# Zurek's spin environment: Gaussian decay and einselection

**1. At the Hamiltonian: what is assumed.**

A central spin 1/2 is coupled to $N$ bath spins 1/2 by

$$H=\frac{\hbar}{2}\,\sigma_z\sum_{k=1}^{N} g_k\,\sigma_z^k. \tag{1}$$

The Pauli matrix $\sigma_z$ acts on the central spin and has eigenstates $|\pm\rangle$ with eigenvalues $\pm1$. The matrix $\sigma_z^k$ acts on bath spin $k$ and has eigenstates $|{\uparrow}\rangle_k$ and $|{\downarrow}\rangle_k$ with eigenvalues $+1$ and $-1$. The couplings $g_k$ are real, nonzero, constant angular frequencies. There are three premises.

- (A) The $N+1$ spins form a closed system that evolves under (1).
- (B) At $t=0$ the state is a product over all $N+1$ spins.
- (C) At least one bath spin is not in an eigenstate of its $\sigma_z^k$.

We begin with a pure state whose factors are each normalised,

$$|\Psi(0)\rangle=\big(\alpha|+\rangle+\beta|-\rangle\big)\otimes\bigotimes_k\big(a_k|{\uparrow}\rangle_k+b_k|{\downarrow}\rangle_k\big),$$

and abbreviate

$$p_k=|a_k|^2,\quad q_k=|b_k|^2,\quad P_k=p_k-q_k,\quad c_k=4p_kq_k=1-P_k^2.$$

The last equality uses $p_k+q_k=1$. A spin is called unpolarised when $P_k=0$, whatever its transverse components. Premise (C) says that some $c_k$ is positive.

**2. At the absent Zeeman terms: what may be added to (1).**

Add $\tfrac12\hbar\omega_0\sigma_z+H_B$, where $H_B$ acts on the bath alone and commutes with $\sum_k g_k\sigma_z^k$. The two new terms commute with each other and with (1), so the propagator is a product of three unitaries. The one generated by $H_B$ cancels from the state of the central spin, because the partial trace is cyclic for operators on the traced factor. The one generated by $\omega_0$ is removed by passing to a frame that rotates about $z$ at $\omega_0$.

Zeeman terms of the bath along $z$ qualify as $H_B$. If all $g_k$ are equal, so do isotropic couplings $\boldsymbol\sigma^j\cdot\boldsymbol\sigma^k$ within the bath, since these commute with the total $z$ component. The reduced state found below therefore holds, in the rotating frame, with such terms present.

**3. At the propagator: why there are just two branches.**

On $|\pm\rangle$ the operator $\sigma_z$ is the number $\pm1$. The remaining terms of (1) act on different bath spins and commute, so their exponential factorises:

$$U(t)=e^{-iHt/\hbar}=|+\rangle\langle+|\otimes U_++|-\rangle\langle-|\otimes U_-,\qquad U_\pm=\prod_k e^{\mp ig_kt\sigma_z^k/2}.$$

Each factor multiplies $|{\uparrow}\rangle_k$ and $|{\downarrow}\rangle_k$ by opposite phases. Applied to the initial state, this gives

$$|\Psi(t)\rangle=\alpha|+\rangle|E_+\rangle+\beta|-\rangle|E_-\rangle,$$

$$|E_\pm\rangle=\bigotimes_k\Big(a_ke^{\mp ig_kt/2}|{\uparrow}\rangle_k+b_ke^{\pm ig_kt/2}|{\downarrow}\rangle_k\Big). \tag{2}$$

Bath spin $k$ thus turns about $z$ through the angle $g_kt$ in one branch and through $-g_kt$ in the other. Both branch states are normalised, since $U_\pm$ are unitary.

**4. At the partial trace: which matrix element carries $r$.**

The state of the central spin is $\rho=\mathrm{Tr}_B|\Psi\rangle\langle\Psi|$. The projector contains the cross term $\alpha^*\beta\,|-\rangle\langle+|\otimes|E_-\rangle\langle E_+|$, and the trace of $|E_-\rangle\langle E_+|$ is $\langle E_+|E_-\rangle$. In the basis $|+\rangle,|-\rangle$,

$$\rho(t)=\begin{pmatrix}|\alpha|^2&\alpha\beta^*\,r^*(t)\\ \alpha^*\beta\,r(t)&|\beta|^2\end{pmatrix},\qquad r(t)=\langle E_+|E_-\rangle. \tag{3}$$

The overlap of two product states is the product of the overlaps of their factors. In factor $k$ the up components contribute $(a_ke^{-ig_kt/2})^*\,a_ke^{ig_kt/2}=p_ke^{ig_kt}$, and the down components contribute $q_ke^{-ig_kt}$. Hence

$$r(t)=\prod_k\big(p_ke^{ig_kt}+q_ke^{-ig_kt}\big)=\prod_k\big(\cos g_kt+iP_k\sin g_kt\big). \tag{4}$$

With this convention the decoherence factor $r$ multiplies the lower left element, $\rho_{-+}=\tfrac12\langle\sigma_x+i\sigma_y\rangle$. The populations do not change. Taking the squared modulus of each factor and using $1-P_k^2=c_k$,

$$|r(t)|^2=\prod_k\big(1-c_k\sin^2 g_kt\big). \tag{5}$$

**5. At the pure bath state: why a mixed one gives the same $r$.**

Label the bath basis states by $m=(m_1,\dots,m_N)$, where $m_k=\pm1$ is the eigenvalue of $\sigma_z^k$. In configuration $m$ the central spin has the Hamiltonian $\tfrac12\hbar\Omega_m\sigma_z$, so

$$U=\sum_m V_m\otimes|m\rangle\langle m|,\qquad V_m=e^{-i\Omega_mt\sigma_z/2},\qquad \Omega_m=\sum_k m_kg_k.$$

Take any initial state $\rho(0)\otimes\rho_B$. The trace of $|m\rangle\langle m|\rho_B|m'\rangle\langle m'|$ vanishes unless $m=m'$, which leaves

$$\rho(t)=\sum_m w_m\,V_m\,\rho(0)\,V_m^\dagger,\qquad w_m=\langle m|\rho_B|m\rangle. \tag{6}$$

Conjugation by $V_m$ multiplies $\rho_{-+}$ by $e^{i\Omega_mt}$, and therefore

$$r(t)=\sum_m w_m\,e^{i\Omega_mt}. \tag{7}$$

By premise (B), $w_m$ is a product with one factor per spin: the up population $p_k$ if $m_k=+1$, the down population $q_k$ if $m_k=-1$. The sum (7) then factorises into (4). Equations (4) and (5) thus hold for mixed bath spins, with $p_k$ and $q_k$ read as populations. Transverse components of the bath spins do not enter $r$.

**6. At the map $\rho(0)\to\rho(t)$: its Kraus form.**

Equation (6) is a quantum operation with the $2^N$ Kraus operators $\sqrt{w_m}\,V_m$. Two operators suffice. Write $r=|r|e^{i\varphi}$ and $V=e^{-i\varphi\sigma_z/2}$, and set

$$K_0=\sqrt{\frac{1+|r|}{2}}\;V,\qquad K_1=\sqrt{\frac{1-|r|}{2}}\;\sigma_zV.$$

The roots are real because (5) gives $|r|\le1$, and $K_0^\dagger K_0+K_1^\dagger K_1$ is the identity. Conjugation by $\sigma_z$ keeps the diagonal elements and reverses the sign of the others. In $K_0\rho K_0^\dagger+K_1\rho K_1^\dagger$ the element $\rho_{-+}$ therefore acquires the factor $\tfrac12[(1+|r|)-(1-|r|)]e^{i\varphi}=r$. The map is a rotation about $z$ followed by a phase flip with probability $(1-|r|)/2$.

**7. At the width $s$: a variance, not a mean square.**

Equation (7) is the characteristic function of the random frequency $\Omega_m$, a sum of independent terms $m_kg_k$. Each term has mean $P_kg_k$ and variance $(1-P_k^2)g_k^2$. Means add, and so do the variances of independent terms:

$$\mu=\sum_kP_kg_k,\qquad s^2=\sum_kc_kg_k^2=\sum_k4|a_k|^2|b_k|^2g_k^2. \tag{8}$$

Premise (C) makes $s$ positive. A fully polarised spin has $c_k=0$: it shifts the mean frequency $\mu$ and leaves $|r|$ unchanged.

To expand (5), put $x_k=g_kt$ and $u_k=c_k\sin^2x_k$. Insert $\sin^2x=x^2-x^4/3+O(x^6)$ into $\ln(1-u)=-u-u^2/2+O(u^3)$ and sum over $k$:

$$\ln|r|=\frac12\sum_k\ln(1-u_k)=-\frac{s^2t^2}{2}-\frac{t^4}{12}\sum_kc_k(3c_k-2)\,g_k^4+O(t^6). \tag{9}$$

There is no term linear in $t$. If the maps of comment 6 formed a semigroup, they would satisfy $r(t_1+t_2)=r(t_1)r(t_2)$, and continuity would force $|r|=e^{-\Gamma t}$. The missing linear term would require $\Gamma=0$, which contradicts $s>0$. No master equation with a constant generator reproduces this evolution.

**8. At "$|r|\approx e^{-s^2t^2/2}$": the error bound.**

The quadratic term of (9) is present even for $N=1$, where an unpolarised spin gives $r=\cos g_1t$. A Gaussian decay requires that this term still dominate when $st$ is of order one. Define

$$\varepsilon=g_{\max}t,\qquad g_{\max}=\max_k|g_k|,$$

and take $t>0$ with $\varepsilon<1$. Two pairs of inequalities are needed:

$$x^2-\frac{x^4}{3}\le\sin^2x\le x^2,\qquad u\le-\ln(1-u)\le u\left[1+\frac{u}{2(1-u)}\right].$$

The first pair follows from $\sin^2x=(1-\cos2x)/2$ and the Taylor bounds $1-y^2/2\le\cos y\le1-y^2/2+y^4/24$. The second holds for $0\le u<1$. Its lower side keeps the first term of $\sum_n u^n/n$, and its upper side replaces $1/n$ by $1/2$ for $n\ge2$ and sums the geometric series.

Since $x_k^2\le\varepsilon^2$ and $u_k\le c_kx_k^2\le\varepsilon^2$, each spin obeys

$$c_kx_k^2\left(1-\frac{\varepsilon^2}{3}\right)\le-\ln(1-u_k)\le c_kx_k^2\left[1+\frac{\varepsilon^2}{2(1-\varepsilon^2)}\right].$$

Summing over $k$ with $\sum_kc_kx_k^2=s^2t^2$ gives

$$1-\frac{\varepsilon^2}{3}\;\le\;\frac{-\ln|r(t)|}{s^2t^2/2}\;\le\;1+\frac{\varepsilon^2}{2(1-\varepsilon^2)}. \tag{10}$$

The phase is bounded in the same way. For $\varepsilon<1$ factor $k$ of (4) has a positive real part, so its phase is $\varphi_k=\arctan(P_k\tan x_k)$. Differentiation gives $d\varphi_k/dx_k=P_k/(1-u_k)$. This differs from $P_k$ by $P_ku_k/(1-u_k)$, whose modulus is at most $c_kx_k^2/(1-\varepsilon^2)$. Integrating from zero, using $|x_k|^3\le\varepsilon x_k^2$ and summing, we obtain

$$|\varphi-\mu t|\le\frac{\varepsilon\,s^2t^2}{3(1-\varepsilon^2)}. \tag{11}$$

**9. At "for large $N$": a sufficient condition.**

Write $\varepsilon=\eta\,st$ with $\eta=g_{\max}/s$. If $\eta\to0$ along a sequence of baths, then $\varepsilon\to0$ at fixed $st$. Both sides of (10) tend to one, and the right side of (11) tends to zero. Thus

$$r(t)\,e^{-i\mu t}\longrightarrow e^{-s^2t^2/2}\qquad(\eta\to0), \tag{12}$$

uniformly on any bounded interval of $st$. This is the Gaussian law, with $1/e$ time $t_G=\sqrt2/s$. For $N$ unpolarised spins with equal couplings, $\eta=1/\sqrt N$, so the law needs no randomness in the couplings.

A large number of spins is not sufficient. Let one unpolarised spin carry half the variance, $g_1^2=s^2/2$. Its factor $\cos g_1t$ makes $r$ vanish at $st=\pi/\sqrt2$, where the Gaussian equals $e^{-\pi^2/4}$, however many other spins share the remaining half.

**10. At the long-time mean: when it factorises.**

Equation (10) says nothing about times beyond $1/g_{\max}$. For these we return to (7), which gives

$$|r|^2=\sum_{m,m'}w_mw_{m'}\cos\big[(\Omega_m-\Omega_{m'})t\big].$$

The mean of $\cos\delta t$ over $0\le t\le T$ is $1$ for $\delta=0$ and $\sin(\delta T)/(\delta T)$ otherwise. As $T\to\infty$, the pairs with equal frequencies survive and the others drop out. Let $W(\Omega)$ be the total weight of the configurations that have frequency $\Omega$. With a bar for the long-time mean,

$$R\equiv\overline{|r|^2}=\sum_\Omega W(\Omega)^2,\qquad \overline{r}=W(0). \tag{13}$$

The second formula comes from averaging (7) itself. By premise (C) at least two frequencies have positive weight, so $R<1$.

A difference of two frequencies has the form $2\sum_kn_kg_k$ with $n_k=(m_k-m'_k)/2$. All $2^N$ frequencies are therefore distinct if and only if

$$\sum_kn_kg_k\ne0\quad\text{for every nonzero }(n_1,\dots,n_N)\text{ with }n_k\in\{-1,0,1\}. \tag{14}$$

Under this condition each $W$ is a single $w_m$, and the sum of squares factorises:

$$R=\sum_mw_m^2=\prod_k\big(|a_k|^4+|b_k|^4\big)=\prod_k\frac{1+P_k^2}{2}. \tag{15}$$

For unpolarised spins that satisfy (14), $R=2^{-N}$.

**11. At $2^{-N}$: what happens when (14) is violated.**

When frequencies coincide, $W^2$ contains the squares $w_m^2$ and additional nonnegative cross terms. The product in (15) is then a lower bound on $R$.

Unequal couplings need not satisfy (14), and commensurate ones need not violate it. Three unpolarised spins with couplings in the ratio $1:2:4$ have eight distinct frequencies, and $R=1/8$. With the ratio $1:2:3$, two configurations share $\Omega=0$, and $R=6(1/8)^2+(1/4)^2=5/32$.

Now let all couplings equal $g$ and all spins be unpolarised. The $\binom Nj$ configurations with $j$ spins up share the frequency $(2j-N)g$, so

$$r(t)=\cos^Ngt,\qquad R=\frac{1}{4^N}\sum_{j=0}^N\binom Nj^2=\frac1{4^N}\binom{2N}{N}. \tag{16}$$

The last step compares the coefficients of $z^N$ in $(1+z)^N(1+z)^N$ and $(1+z)^{2N}$. Stirling's formula gives $R\sqrt{\pi N}\to1$ as $N\to\infty$. The mean then falls as a power of $N$, although the initial decay obeys (12). The Gaussian law and the exponentially small mean rest on separate conditions, $\eta\to0$ and (14).

**12. At "the coherence is lost": what a small mean implies.**

Choose a threshold $d>0$. At times when $|r|\ge d$, the quantity $|r|^2$ is at least $d^2$, and at all other times it is nonnegative. The long-time fraction $f$ of such times thus obeys Markov's inequality,

$$f\le R/d^2. \tag{17}$$

A small mean takes a long time to establish. For numbers $u_k$ between 0 and 1, induction gives $\prod_k(1-u_k)\ge1-\sum_ku_k$, so (5) implies $|r|^2\ge1-s^2t^2$. Integrating up to $t=1/s$ shows that the mean over $[0,T]$ is at least $2/(3sT)$ for $T\ge1/s$. To bring it down to twice $2^{-N}$ requires $T\ge2^N/(3s)$.

Nor does $r$ tend to zero. Fix a time $t_0>0$ and a positive integer $M$. By Dirichlet's theorem on simultaneous approximation, there is an integer $n$ with $1\le n\le M^N$ for which every $ng_kt_0/\pi$ lies within $1/M$ of an integer. Then $u_k\le\pi^2/M^2$ at $t=nt_0$, and the same product inequality gives

$$|r(nt_0)|^2\ge1-\frac{N\pi^2}{M^2}.$$

Both $t_0$ and $M$ can be chosen as large as we please. For any finite bath, $|r|$ returns arbitrarily close to one at arbitrarily late times, and (17) limits the share of time that these returns occupy.

**13. At "the pointer basis": what selects it.**

Every density matrix is diagonal in some basis, so being diagonal at one instant is no criterion. We define a pointer state as a pure state of the central spin that stays pure at all times.

Write $\rho=\tfrac12(1+\mathbf v\cdot\boldsymbol\sigma)$, so that $\rho_{-+}=(v_x+iv_y)/2$. By (3), the evolution keeps $v_z$ and multiplies $v_x+iv_y$ by $r$. A pure initial state at polar angle $\theta$ from the $z$ axis acquires a Bloch vector of length $L$, where

$$L^2=\cos^2\theta+|r|^2\sin^2\theta.$$

Its purity is $(1+L^2)/2$, that is,

$$\mathrm{Tr}\rho^2=1-\tfrac12\big(1-|r|^2\big)\sin^2\theta,\qquad \overline{\mathrm{Tr}\rho^2}=1-\tfrac12(1-R)\sin^2\theta. \tag{18}$$

Since $R<1$, the state stays pure if and only if $\sin\theta=0$. The pointer states are $|+\rangle$ and $|-\rangle$, the eigenstates of the operator $\sigma_z$ that commutes with (1). The choice is independent of the values of $g_k$ and of the bath populations, within premise (C). States on the equator lose the most purity.

The same length measures how well two initially orthogonal states can still be told apart. The trace distance is half the sum of the moduli of the eigenvalues of the difference of two states. For a spin 1/2 it is half the distance between their Bloch vectors. Orthogonal states have opposite vectors, which remain opposite, so their distance is $L$. It stays equal to one for the pointer pair and falls to $|r|$ for an equatorial pair.

Finally, compare $\rho(t)$ with the mixture $\rho_d=|\alpha|^2|+\rangle\langle+|+|\beta|^2|-\rangle\langle-|$. Their difference has eigenvalues $\pm|\alpha\beta r|$, so their trace distance is

$$|\alpha\beta|\,|r(t)|\le\tfrac12|r(t)|. \tag{19}$$

The trace distance bounds the difference in probability of any measurement outcome. By (17), measurements on the central spin therefore agree with the mixture to within $d/2$, except during a fraction of time no larger than $R/d^2$. This is einselection, or environment-induced superselection: the pointer states are preserved, and for small $R$ their superpositions act at most times as mixtures with weights $|\alpha|^2$ and $|\beta|^2$.

**14. At "the bath measures the spin": whether there is a record.**

For a pure bath, the difference $|E_+\rangle\langle E_+|-|E_-\rangle\langle E_-|$ has rank at most two and trace zero, and the trace of its square is $2(1-|r|^2)$. Its eigenvalues in the span of the two states are therefore $\pm D$, with

$$D=\sqrt{1-|r|^2}.$$

This is the trace distance between the two bath states. When $r=0$ they are orthogonal, and a measurement on the bath reveals the pointer state with certainty. For $\alpha\beta\ne0$ and $|r|<1$ the total state is entangled, because it is pure while (18) shows that its reduced state is mixed.

For a bath state diagonal in $m$, the operators $U_\pm$ commute with $\rho_B$. Both branches then leave the bath in the same state, and their distance is zero. The total state is $\sum_mw_mV_m\rho(0)V_m^\dagger\otimes|m\rangle\langle m|$, a mixture of products, and is not entangled. By comment 5 the two kinds of bath give the same $r$ when their populations agree. A decay of $r$ therefore does not establish that a record exists.

In both cases the decay can be undone. Since $\sigma_xH\sigma_x=-H$, we have $\sigma_xU\sigma_x=U^\dagger$ and hence $U(t)\,\sigma_x\,U(t)=\sigma_x$. An instantaneous flip of the central spin at time $t$ restores the initial state at $2t$, apart from the flip itself.

**15. A numerical illustration: $^{29}$Si and twelve protons in tetramethylsilane.**

We model $\mathrm{Si(CH_3)_4}$ as a central spin 1/2 for the $^{29}$Si nucleus and $N=12$ bath spins 1/2 for the protons, with no other degrees of freedom. The protons are assumed to be maximally mixed. The interaction is assumed to be

$$H=2\pi\hbar J\,\frac{\sigma_z}{2}\sum_{k=1}^{12}\frac{\sigma_z^k}{2},$$

with one common assumed coupling constant $J$ = 7 Hz. The numbers below belong to this model. By comment 2, they would not be altered by Zeeman terms of the protons along $z$ or by isotropic couplings among the protons.

Comparison with (1) gives $g=\pi J$ = 22.0 rad/s. Equations (8) and (16) give

$$r(t)=\cos^{12}(\pi Jt),\qquad\mu=0,\qquad s=\sqrt{12}\,\pi J.$$

Thus $s$ = 76.2 rad/s and $\eta$ = 0.289. The spectrum (7) consists of 13 lines at the frequencies $\Omega/2\pi=(j-6)J$, with weights $\binom{12}{j}/2^{12}$ for $j=0,\dots,12$.

The table compares $r$ with the Gaussian and with the bounds on $|r|$ obtained by exponentiating (10).

| $t$ (ms) | $\varepsilon$ | Lower bound | $r(t)$ | Upper bound | $e^{-s^2t^2/2}$ |
|---|---|---|---|---|---|
| 10 | 0.220 | 0.743 | 0.746 | 0.752 | 0.748 |
| 20 | 0.440 | 0.273 | 0.301 | 0.338 | 0.313 |
| 30 | 0.660 | 0.0268 | 0.0592 | 0.107 | 0.0734 |
| 40 | 0.880 | 3.43 × 10⁻⁶ | 0.00450 | 0.0319 | 0.00963 |

Each value of $r$ lies between its bounds and below the Gaussian, in agreement with the negative fourth-order term of (9) for $c_k=1$. The Gaussian decay time is $t_G$ = 18.6 ms, while $r$ itself reaches $1/e$ at $t_e=\arccos(e^{-1/12})/(\pi J)$ = 18.3 ms. At $t_G$ the two terms of (9) give $-\ln r\approx1+1/(3N)$ = 1.028, and the full product gives 1.029.

At $t=1/(2J)$ = 71.4 ms the factor $r$ vanishes, and by (19) the silicon spin is in the pointer mixture $\rho_d$. By comment 14 the maximally mixed protons hold no record of it. At $t=1/J$ = 143 ms, $r$ is back at one, and the evolution repeats with this period.

Equal couplings violate (14), so the long-time mean follows from (16): $R=\binom{24}{12}/4^{12}$ = 0.161. This is 660 times the value $2^{-12}$ = 2.44 × 10⁻⁴ for twelve unpolarised spins that satisfy (14). By (18), an equatorial state of the silicon spin has a mean purity of 0.581, while the pointer states keep purity one.

In each period $|r|$ is at least $1/e$ for a time $2t_e$, which is a fraction $2Jt_e$ = 0.256 of all times. For couplings that satisfy (14), the bound (17) would limit this fraction to 0.00180. The configurations with six protons up and six down have $\Omega=0$ and do not dephase the silicon spin, so by (13) its time-averaged state retains the fraction $\binom{12}{6}/2^{12}$ = 0.226 of the initial coherence.

For how long does the Gaussian law describe the silicon spin? The plot shows $r(t)$ and $e^{-s^2t^2/2}$ for $N=12$ and $J$ = 7 Hz, together with the long-time mean $\overline r=W(0)$. The two curves nearly coincide during the initial decay, in the range $\varepsilon<1$ covered by (10), but the Gaussian then stays near zero while $r$ returns to one at $t=1/J$ = 143 ms.

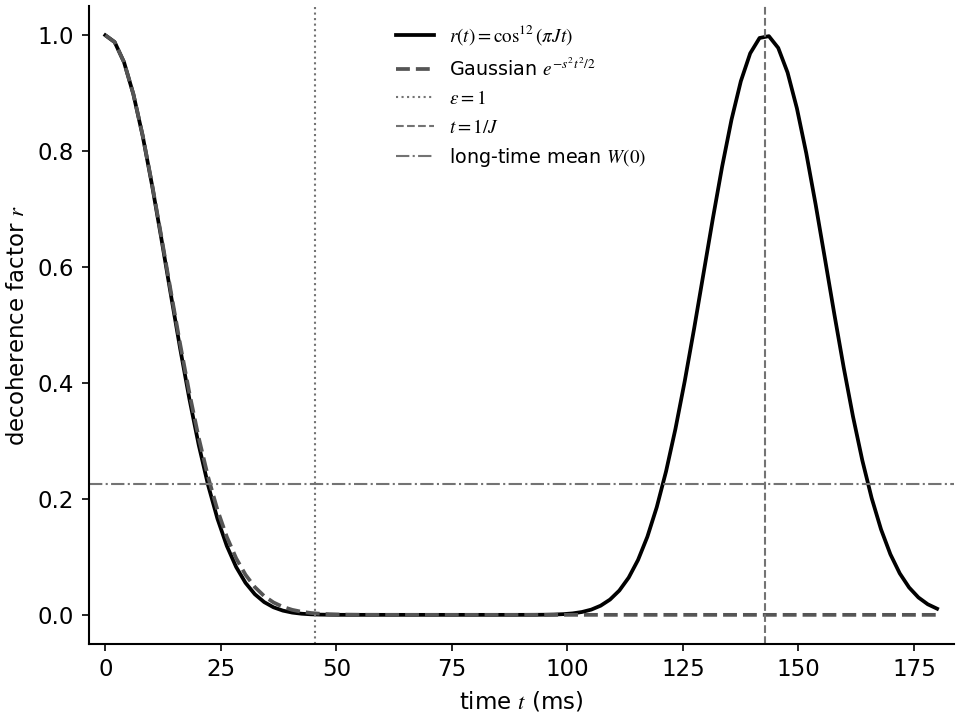

